**Inverse-square-root addition law for HCl etching of germanium**

**Statement.** Let R be the steady number of Ge atoms removed per surface site and second at HCl pressure P. Then

1/√R = 1/√kC + 1/√kH + √(2/(ka P)).

Premises: θ*, θC and θH are the fractions of sites that are vacant, Cl-covered and H-covered, with θ* + θC + θH = 1. Adsorbates are randomly mixed, and the number of sites stays constant. Three events occur, with these rates per site:

- HCl + 2 vacant sites → H + Cl, irreversible: ka P θ*²
- 2 Cl + Ge → GeCl₂ gas + 2 vacant sites: kC θC²
- 2 H → H₂ gas + 2 vacant sites: kH θH²

**Inverse problem.** The following readings at 800 K are made for the exercise.

| P (Pa) | R (s⁻¹) |
|---|---|
| 1 | 5.0 |
| 100 | 37 |

The steady coverage ratio is q = θC/θH = 3.0. The independent relative standard errors are s = 3 % for each rate and t = 5 % for q. Pressure and temperature are taken as error-free. Find ka, kC and kH.

**Answer.** With xᵢ = 1/√Pᵢ, yᵢ = 1/√Rᵢ and

B = (y₁ − y₂)/(x₁ − x₂), A = (x₁y₂ − x₂y₁)/(x₁ − x₂),

the constants are

ka = 2/B², kC = (1 + 1/q)²/A², kH = (1 + q)²/A².

| Constant | Value | Standard error |
|---|---|---|
| ka (Pa⁻¹ s⁻¹) | 20.3 | 1.0 |
| kC (s⁻¹) | 100.5 | 5.0 |
| kH (s⁻¹) | 904.9 | 78.1 |

These are constants of the model, inferred from the made-up readings.

The removal rate R is plotted against the HCl pressure P at 800 K, with ka, kC and kH fixed at the tabulated values, together with the lower of its two limits, kaP/2 at low pressure and 1/A² at high pressure. The limits meet at P = B²/A² = 5.6 Pa, where the law gives only a quarter of their common value. The two readings lie on either side of this pressure, in the broad crossover between the limits.

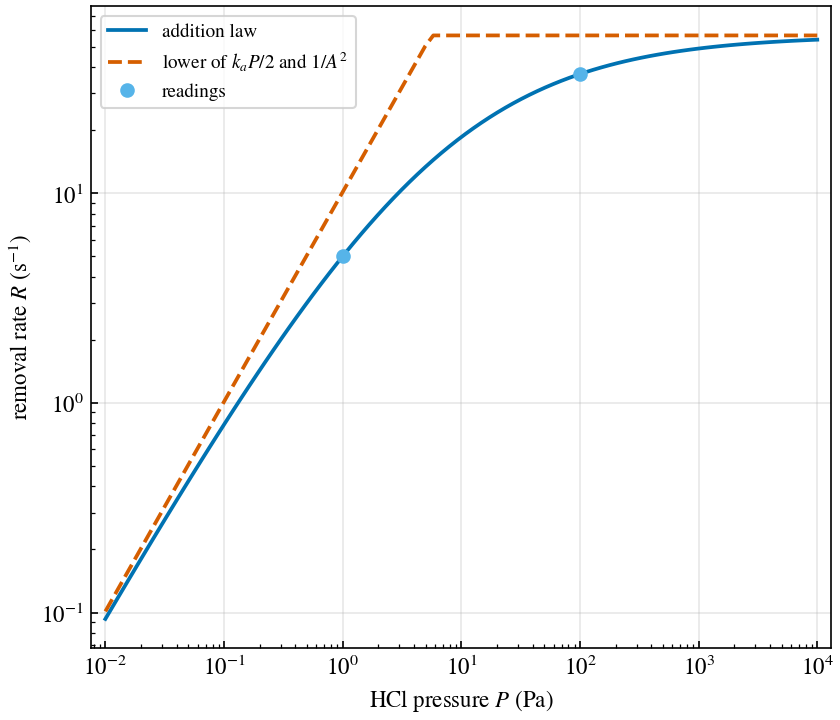

**Proof of the law.** Each adsorption event adds one Cl and one H, and each desorption event removes two of a kind. In the steady state

ka P θ*² = 2kC θC² = 2kH θH².

Each GeCl₂ removes one Ge atom, so R = kC θC². Hence

θC = √(R/kC), θH = √(R/kH), θ* = √(2R/(ka P)).

Their sum is 1; division by √R gives the law.

**Proof of the inversion.** The law is a straight line, y = A + Bx, with A = 1/√kC + 1/√kH and B = √(2/ka). Two readings fix A and B. The rates depend on kC and kH through A alone, so rates at any number of pressures leave these two constants unseparated. The coverage ratio separates them: the balances give q = √(kH/kC), independent of pressure. Inserting √kH = q√kC into A yields the stated kC and kH.

For P₂ > P₁, both A and B are positive if R₁ < R₂ < R₁P₂/P₁. The readings meet this condition.

**Propagation of errors.** Let ε₁, ε₂ and η be small relative errors in R₁, R₂ and q. Since δyᵢ = −yᵢεᵢ/2, to first order

δka/ka = (y₁ε₁ − y₂ε₂)/(y₁ − y₂),
δkC/kC = g − 2η/(1 + q),
δkH/kH = g + 2qη/(1 + q),

where g = (x₁y₂ε₂ − x₂y₁ε₁)/(x₁y₂ − x₂y₁). Independent errors add in squares:

σ(ka)/ka = s√(y₁² + y₂²)/(y₁ − y₂),
σ(kC)/kC = √[G² + 4t²/(1 + q)²],
σ(kH)/kH = √[G² + 4q²t²/(1 + q)²],

with G = s√(x₁²y₂² + x₂²y₁²)/(x₁y₂ − x₂y₁). The relative errors are 5.1 %, 4.9 % and 8.6 % for ka, kC and kH. As q > 1 here, the error in q weighs more on kH than on kC.